# Views, pixels and wavelength in tomography

## The slice theorem and the ramp filter

**Student:** A projection integrates away the depth. How can a set of projections give it back?

**Lecturer:** Let $f(\mathbf r)$ be the X-ray attenuation coefficient in a cross-section, bounded, and zero outside a disc of diameter $D$ centred on the rotation axis. Take a parallel monochromatic beam, straight rays and an object that does not change during the scan. With $\mathbf e_\theta=(\cos\theta,\sin\theta)$ along the detector and $\mathbf e_\theta^\perp$ along the beam, the Beer–Lambert law gives minus the logarithm of the transmission as

$$p_\theta(s)=\int f(s\,\mathbf e_\theta+t\,\mathbf e_\theta^\perp)\,\mathrm dt .$$

Count frequencies in cycles per length, so that $F(\mathbf k)=\int f\,e^{-2\pi i\mathbf k\cdot\mathbf r}\,\mathrm d^2r$. The coordinates $(s,t)$ are rotated Cartesian ones with unit Jacobian, and $s=\mathbf r\cdot\mathbf e_\theta$. Hence

$$P_\theta(k)=\int p_\theta(s)\,e^{-2\pi iks}\,\mathrm ds=F(k\,\mathbf e_\theta).$$

This is the Fourier slice theorem: each projection supplies one line through the origin of reciprocal space, and half a turn sweeps the plane.

**Student:** Then why not smear each projection back along its rays and add them up?

**Lecturer:** Because the lines crowd together near the origin. With signed $k$ and $0\le\theta<\pi$, the area element is $|k|\,\mathrm dk\,\mathrm d\theta$, so Fourier inversion reads

$$f(\mathbf r)=\int_0^\pi\mathrm d\theta\int_{-\infty}^{\infty}|k|\,P_\theta(k)\,e^{2\pi ik\,\mathbf r\cdot\mathbf e_\theta}\,\mathrm dk .$$

The inner integral filters the projection and the outer one back-projects it. Without the ramp $|k|$ you would obtain the function whose transform is $F/|\mathbf k|$, which is $f$ convolved with $1/r$.

## What dimensions decide

**Student:** Could I have guessed the ramp?

**Lecturer:** Among powers, yes. Since $f$ is an inverse length, $p_\theta$ is a pure number and $P_\theta$ is a length. A filter $|k|^\gamma$ returns a length to the power $-\gamma$, which fixes $\gamma=1$.

Now define resolving a period $d$ as recovering the band $|k|\le K=1/d$. Take $N$ views at $\theta_j=j\pi/N$, with $j=0,\dots,N-1$, a pixel pitch $a$ and a wavelength $\lambda$. Four lengths give three independent ratios, which I choose as

$$N_C=\frac{\pi D}{d},\qquad \frac ad,\qquad \chi=\frac{\pi\lambda D}{2d^2}.$$

With straight rays and a continuous detector, $\lambda$ and $a$ drop out, so the required $N$ is a function of $D/d$.

**Student:** That leaves the function open, and you have slipped in a $\pi$.

**Lecturer:** Both follow from the image of a point.

## The Crowther criterion

**Lecturer:** Cut the ramp off at $K$. Its kernel is

$$q(s)=\int_{-K}^{K}|k|\,e^{2\pi iks}\,\mathrm dk=\frac{K\sin 2\pi Ks}{\pi s}-\frac{\sin^2\pi Ks}{\pi^2s^2},\qquad q(0)=K^2 .$$

Replace the angular integral by a sum with weight $\pi/N$. The reconstruction is then $f$ convolved with

$$h_N(\rho,\varphi)=\frac{\pi}{N}\sum_{j=0}^{N-1}q\big(\rho\cos(\theta_j-\varphi)\big),$$

where $(\rho,\varphi)$ are polar coordinates about the source point. The peak is $h_N(0)=\pi K^2$.

The $N$ lines form $2N$ equally spaced half-lines. In the Jacobi–Anger expansion $e^{iz\cos\psi}=\sum_n i^nJ_n(z)e^{in\psi}$, averaging over these directions removes every order that is not a multiple of $2N$. With $z=2\pi k\rho$,

$$h_N=2\pi\int_0^K k\Big[J_0(z)+2\sum_{m=1}^{\infty}(-1)^{mN}J_{2mN}(z)\cos 2mN\varphi\Big]\mathrm dk .$$

The first term gives $h_\infty=KJ_1(2\pi K\rho)/\rho$, the image from a continuum of views. The others are angular aliases, led by $J_{2N}$.

Bessel's equation, $(z\,\mathrm d/\mathrm dz)^2J_\nu=(\nu^2-z^2)J_\nu$, makes $J_\nu$ of positive order rise monotonically from zero up to the turning point $z=\nu$ and oscillate beyond it. At the band edge the first alias reaches its turning point at the distance

$$\rho_c=\frac{Nd}{\pi}.$$

Two points of the object can be $D$ apart. Requiring $\rho_c\ge D$ gives the Crowther criterion,

$$\boxed{N\ge N_C=\frac{\pi D}{d}}$$

Equivalently, the arc $\pi K/N$ between neighbouring slices at the band edge is at most $1/D$.

**Student:** That could be a defect of back-projection. Might a cleverer algorithm need fewer views?

**Lecturer:** It would need further knowledge of the object. Add to $f$ the function $g(r)\sin N\phi$, in polar coordinates $(r,\phi)$ about the axis. Its transform at radius $k$ and angle $\theta$ is

$$2\pi(-i)^N\sin N\theta\int_0^{D/2}g(r)\,J_N(2\pi kr)\,r\,\mathrm dr ,$$

which vanishes on every measured slice. The data are therefore unchanged. For $g$ concentrated at the rim, the radial factor is $J_N(\pi Dk)$, and its turning point $k=N/(\pi D)$ lies inside the band when $N<N_C$. The threshold is the same.

## Few views, many views and the crossover

**Student:** What do I see on either side of $\rho_c$?

**Lecturer:** Close to the point, for $\rho\ll d$ and $N\ge2$, the aliases start at order $(\rho/d)^{2N}$. The series of $J_1$ then gives

$$\frac{h_N}{h_N(0)}=1-\frac{\pi^2\rho^2}{2d^2}+O\!\left(\frac{\rho^4}{d^4}\right).$$

The curvature of the peak is independent of $N$. An object with $D\ll d$ is thus imaged as this peak, weighted by $\int f\,\mathrm d^2r$.

Far away, follow the ray of one view through the point. That view contributes $q(0)$ at any distance, while the others are evaluated at $s_j=\rho\sin(j\pi/N)$. For $\rho\gg\rho_c$ at fixed $N$,

$$\frac{h_N}{h_N(0)}=\frac1N\left[1+\sum_{j=1}^{N-1}\frac{\sin 2\pi Ks_j}{\pi Ks_j}+O(\rho^{-2})\right].$$

So each view leaves a streak whose height tends to $1/N$ of the peak, with a correction falling as $1/\rho$. For large $N$ the nearest view has $Ks_1\simeq\rho/\rho_c$, so the streaks separate at $\rho_c$. When $N\ll N_C$ they do so inside the object.

**Student:** And at $N=N_C$ the error suddenly vanishes? I doubt it.

**Lecturer:** It does not. Measure it by

$$A=J_{2N}(2N_C),$$

the first alias at $k=K$ and $\rho=D$. For $N\ge N_C$, monotonicity makes this the largest value of $J_{2N}$ over the band and the object. In the far limit $N\gg N_C^2$, the power series gives

$$A=\frac{N_C^{2N}}{(2N)!}\left[1-\frac{N_C^2}{2N+1}+\dots\right],$$

which falls faster than any exponential in $N$.

For the crossover take $N_C\gg1$ and use Bessel's integral,

$$A=\frac1\pi\int_0^\pi\cos(2N\tau-2N_C\sin\tau)\,\mathrm d\tau .$$

Expand the sine and set $u=N_C^{1/3}\tau$. The phase becomes

$$\xi u+\frac{u^3}{3}-\frac{u^5}{60N_C^{2/3}}+\dots,\qquad \xi=\frac{2(N-N_C)}{N_C^{1/3}} .$$

The first two terms give the Airy integral. To first order the third adds $-\mathrm{Ai}^{(5)}(\xi)/(60N_C^{2/3})$, and $\mathrm{Ai}''=\xi\,\mathrm{Ai}$ reduces the fifth derivative. At fixed $\xi$,

$$A\simeq N_C^{-1/3}\left[\mathrm{Ai}(\xi)-\frac{4\xi\,\mathrm{Ai}(\xi)+\xi^2\mathrm{Ai}'(\xi)}{60N_C^{2/3}}\right].$$

For negative $\xi$ the Airy function oscillates, and for large positive $\xi$ it decays with the exponential factor $\exp(-\tfrac23\xi^{3/2})$. One unit of $\xi$ corresponds to

$$\Delta N=\tfrac12N_C^{1/3}$$

views. The relative width $\Delta N/N_C$ shrinks as $N_C^{-2/3}$, so the threshold sharpens as the object grows.

## Pixels and photons

**Student:** Your detector has been continuous so far. Mine has pixels.

**Lecturer:** Suppose the optics remove frequencies beyond $K$ before the detector. Sampling cannot distinguish $k$ from $k-1/a$, and the two stay out of each other's band when $a\le d/2$. At the limit $d=2a$, with $M=D/a$ pixels across the object, the criterion reads

$$N\ge\frac\pi2M .$$

Averaging over a pixel also multiplies the band-edge amplitude by

$$\frac{\sin(\pi a/d)}{\pi a/d}=1-\frac{\pi^2a^2}{6d^2}+\dots$$

This factor is $2/\pi$ at the sampling limit and zero at $a=d$. For $a\gg d$ its envelope falls as $d/(\pi a)$. Making $a$ smaller at fixed $d$ brings the factor towards one and leaves $N_C$ unchanged.

**Student:** I would still take many more views, to average down the noise.

**Lecturer:** Let each sample $p_l$ carry independent noise of variance $\sigma^2$, with $a\le d/2$. A filtered projection is $a\sum_l p_l\,q(s-la)$, and by Parseval's theorem its variance is $\sigma^2a\int_{-K}^Kk^2\,\mathrm dk=2\sigma^2a/(3d^3)$. Adding $N$ views with weight $\pi/N$ gives

$$\operatorname{var}f=\frac{2\pi^2\sigma^2a}{3Nd^3}.$$

Now share a total fluence $\Phi$, in photons per area, among the views. Assume weak absorption, $fD\ll1$, a detector that counts every photon, and a slice of thickness $d/2$. The mean count per sample is $\bar n=\Phi ad/(2N)$. For $\bar n\gg1$, Poisson statistics give $\sigma^2=1/\bar n$, so

$$\operatorname{var}f=\frac{4\pi^2}{3\Phi d^4}.$$

Both $N$ and $a$ have cancelled: at fixed fluence, extra views leave this noise unchanged. For a contrast $\Delta f$ between regions much wider than $d$ to equal $S$ standard deviations, you need

$$\Phi=\frac{4\pi^2S^2}{3\,\Delta f^2d^4}.$$

## Where the wavelength enters

**Student:** You also assumed straight rays, but a period $d$ diffracts.

**Lecturer:** Take a scalar wave in the first Born approximation, with the exit wave referred to the plane through the axis. Elastic scattering puts the measured frequencies on the Ewald circle, which is displaced from the slice along the beam by

$$\kappa=\frac1\lambda-\sqrt{\frac1{\lambda^2}-k^2}=\frac{\lambda k^2}{2}\left(1+\frac{\lambda^2k^2}{4}+\dots\right).$$

A layer at depth $t$ therefore enters with a phase of magnitude $2\pi\kappa|t|$ that the projection lacks. For $\lambda\ll d$, its largest value, at $k=K$ and $|t|=D/2$, is the group $\chi$.

For a feature that runs uniformly through the whole depth, the band-edge amplitude relative to the projection is

$$\frac1D\int_{-D/2}^{D/2}e^{2\pi i\kappa t}\,\mathrm dt=\frac{\sin\chi}{\chi}.$$

For $\chi\ll1$ this is $1-\chi^2/6+\dots$, and the slice theorem is recovered. For $\chi\gg1$ its envelope is $1/\chi$. Defining the crossover by $\chi=1$ gives a diameter at fixed period, or a period at fixed diameter:

$$D_*=\frac{2d^2}{\pi\lambda},\qquad d_*=\sqrt{\frac{\pi\lambda D}{2}} .$$

Since $\chi=N_C\lambda/(2d)$, an object on the straight-ray side has $N_C<2d/\lambda$.

## Numbers for a pillar

**Student:** Where does an actual scan sit among all these limits?

**Lecturer:** Take a model pillar cut from a chip wiring stack, with metal lines in oxide. Use voxels of 50 nm, an assumed diameter of 10 µm and an assumed wavelength of 0.15 nm. At the sampling limit the period is 100 nm and there are 200 pixels across. Then $N_C$ is 314.2, so the criterion asks for 315 views, spaced by 0.571°. The crossover width $\Delta N$ is 3.40 views.

| $N$ | $\xi$ | $A$ from the Bessel function | $A$ from the corrected Airy form |
|---|---|---|---|
| 300 | −4.17 | 0.00994 | 0.00993 |
| 315 | 0.247 | 0.0429 | 0.0429 |
| 322 | 2.31 | 0.00318 | 0.00318 |
| 330 | 4.66 | 3.45 × 10⁻⁵ | 3.45 × 10⁻⁵ |

Going from 315 to 330 views lowers $A$ by a factor of 1200. A sparse scan of 90 views has $\rho_c$ equal to 2.86 µm, less than the pillar's radius, and its streaks tend to 1.11% of the peak. No material property enters these counts, so they hold equally for a fuel-cell pillar of nickel and yttria-stabilised zirconia with the same diameter and voxels.

Expanding Bessel's integral near $N=N_C$ turned the first alias $A$ into an Airy function, and the plot compares the two for this pillar, with $N_C$ fixed at 314.2 and $N$ treated as continuous. The alias oscillates below the Crowther threshold, is still finite at it, and dies away above it on the scale of $\Delta N$, here 3.40 views. The leading Airy term drifts slightly out of step as $N$ falls below $N_C$, while the corrected form stays close to the Bessel function throughout.

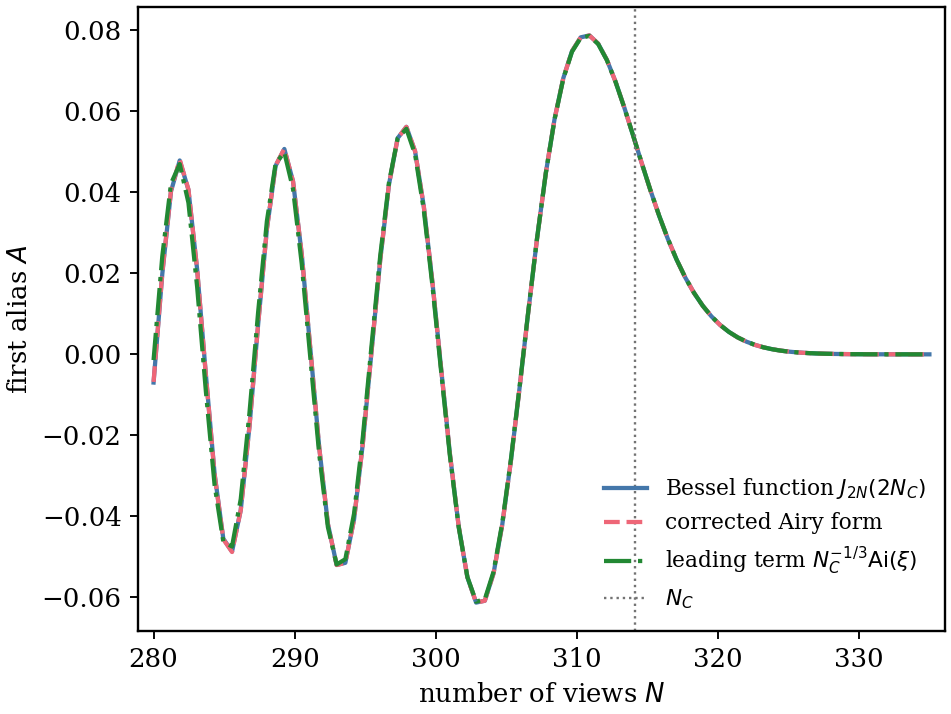

The diffraction parameter $\chi$ is 0.236, on the straight-ray side, and the uniform feature loses 0.92% of its band-edge amplitude. The crossover diameter $D_*$ is 42.4 µm.

For the noise, assume an attenuation coefficient of 5 mm⁻¹ in the model metal and zero in the oxide, so that $fD$ is at most 0.050. For $S$ equal to 5, the model needs 1.32 × 10¹¹ photons per µm². Spread over 330 views, that is 1.0 × 10⁶ counts per sample, which meets the premise $\bar n\gg1$.

**Student:** So if I halve the voxel, I just double the views?

**Lecturer:** At fixed diameter, wavelength, contrast and $S$, with $d=2a$, the three quantities scale as

$$N_C\propto a^{-1},\qquad \chi\propto a^{-2},\qquad \Phi\propto a^{-4}.$$

Halving the voxel doubles $N_C$, multiplies the fluence by $2^4$ and raises $\chi$ to 0.942. This pillar reaches $\chi=1$ at a period $d_*$ of 48.5 nm, that is, at voxels of 24.3 nm.